A current flows along $x$ through a long bar of a model semimetal at 150 K, with a magnetic field of 1 T along $z$. Between its two side faces, along $y$, there may be a temperature gradient $T'$ and a heat flux $q$, both counted positive towards $+y$. The two maps come from a semiclassical calculation with round band parameters, not those of a named material, and with the transport coefficients held at their 150 K values. The examiner lays them on the table.

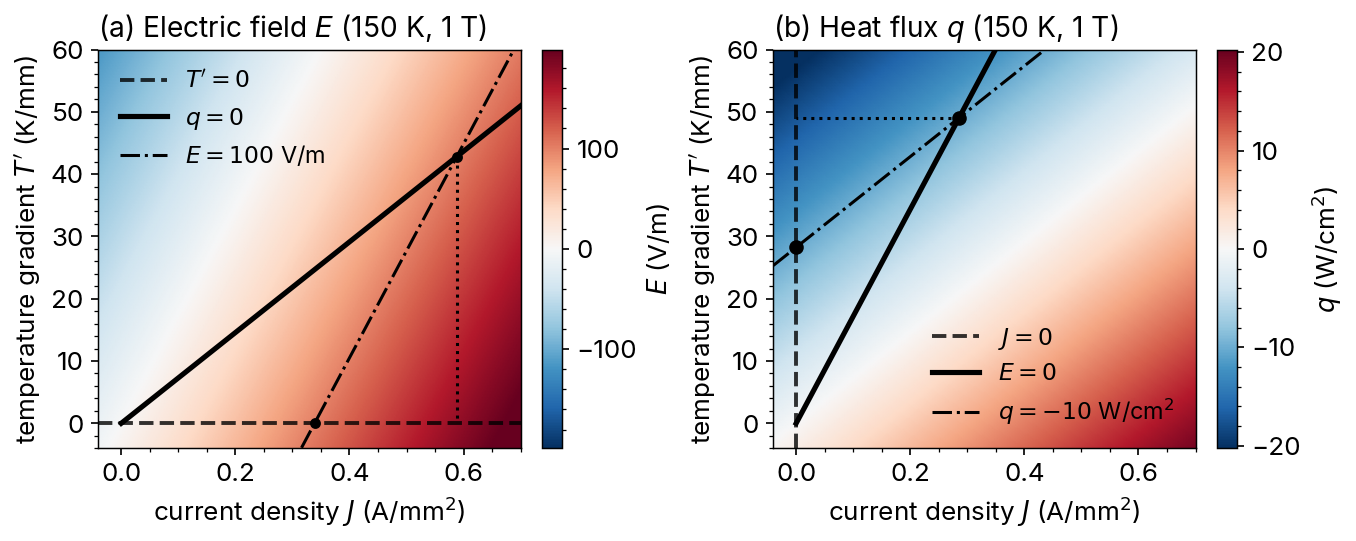

**Examiner:** Start with panel (a). What would you do in the laboratory to stay on the dashed line, and what to stay on the solid one?

**Student:** For the dashed line I clamp both side faces to the same temperature. For the solid line I insulate them. No heat can then leave sideways, and the current builds up a gradient.

**Examiner:** Compare the resistivities.

**Student:** The dash-dotted line keeps the electric field at 100 V/m. It meets the dashed line at about 0.34 A/mm² and the solid line at about 0.59 A/mm². The same field drives more current through the insulated bar, so its resistivity is lower, by a factor of $0.34/0.59\approx0.58$.

**Examiner:** Where does the map show the reason?

**Student:** If I go straight up at fixed current, the red fades. The gradient produces a Nernst field that helps the current along, so less field is needed from outside.

**Examiner:** Now a thermal measurement, panel (b). I send heat through the bar from the hot face to the cold one and find its heat conductivity twice: once with the ends of the bar disconnected, $J=0$, and once with them ideally short-circuited, $E=0$. Which value is larger?

**Student:** The short-circuited one. A current can now flow, and it carries heat in addition to ordinary conduction. That is how it works in a Peltier leg.

**Examiner:** Follow the dash-dotted line from the dashed line to the solid one.

**Student:** Along it the heat flux stays at −10 W/cm². But the second dot lies higher than the first. The short-circuited bar needs a steeper gradient for the same flux, so it conducts heat *less* well. I had the sign wrong.

**Examiner:** What is the current doing, then?

**Student:** The solid line leans to the right, so the short-circuit current is positive. A step to the right on this map leads from blue towards red, which means that a positive current adds heat flux towards $+y$. That is the hot side. The current does carry heat, but it carries it back up the gradient, against conduction.

**Examiner:** By what factor does the conductivity drop?

**Student:** The flux is the same, so I divide the height of the lower dot by that of the upper one. That gives… the factor from panel (a), as closely as I can read it.

**Examiner:** One factor came from a voltmeter and an ammeter, the other from heat flow and thermometers. Is the agreement an accident of these parameters?

**Student:** Let me write down the two laws:

$$E=\rho J-NT',\qquad q=NTJ-\kappa T'.$$

Here $\rho$ is the resistivity without a gradient, $\kappa$ the heat conductivity without a current, and $N$ the Nernst coefficient times the magnetic field. Onsager's reciprocity puts the same $N$ into both laws. In the insulated bar, the current creates a gradient $NTJ/\kappa$, and this gradient takes $N^2TJ/\kappa$ off the field. In the short-circuited bar, the gradient creates a current $NT'/\rho$, and this current takes $N^2TT'/\rho$ off the heat flow. Relative to $\rho J$ and to $\kappa T'$, the loss is the same:

$$\frac{\rho_{q=0}}{\rho}=\frac{\kappa_{E=0}}{\kappa}=1-\frac{N^2T}{\rho\kappa}.$$

It is one loop, entered at two different places.

**Examiner:** Can you get the last fraction from the solid lines alone?

**Student:** Their slopes are $NT/\kappa$ in (a) and $\rho/N$ in (b). Dividing the first by the second gives exactly $N^2T/(\rho\kappa)$. In (a) the line reaches 51 K/mm at 0.70 A/mm², a slope of 73. In (b) it reaches 60 K/mm at 0.35 A/mm², a slope of 171. The quotient is 0.43, which leaves 0.57. That fits.

**Examiner:** Could another material have the solid line of (a) steeper than that of (b)?

**Student:** In (a), the solid line would then have to cross the white band, where $E=0$, and run through the blue. There $J$ is positive and $E$ negative, so the bar would deliver electrical power while no heat flowed between its faces. With $q=0$, the entropy production per volume is $JE/T$, and it would be negative. The second law forbids that. The insulated line has to stay on the red side, or at most reach the white.

**Examiner:** Suppose you can measure both resistivities, but the heat conductivity only with the ends disconnected. What do you report for the short-circuited bar?

**Student:** The conductivity I measured, multiplied by the ratio of the insulated to the clamped resistivity. The ammeter has done the second heat experiment for me.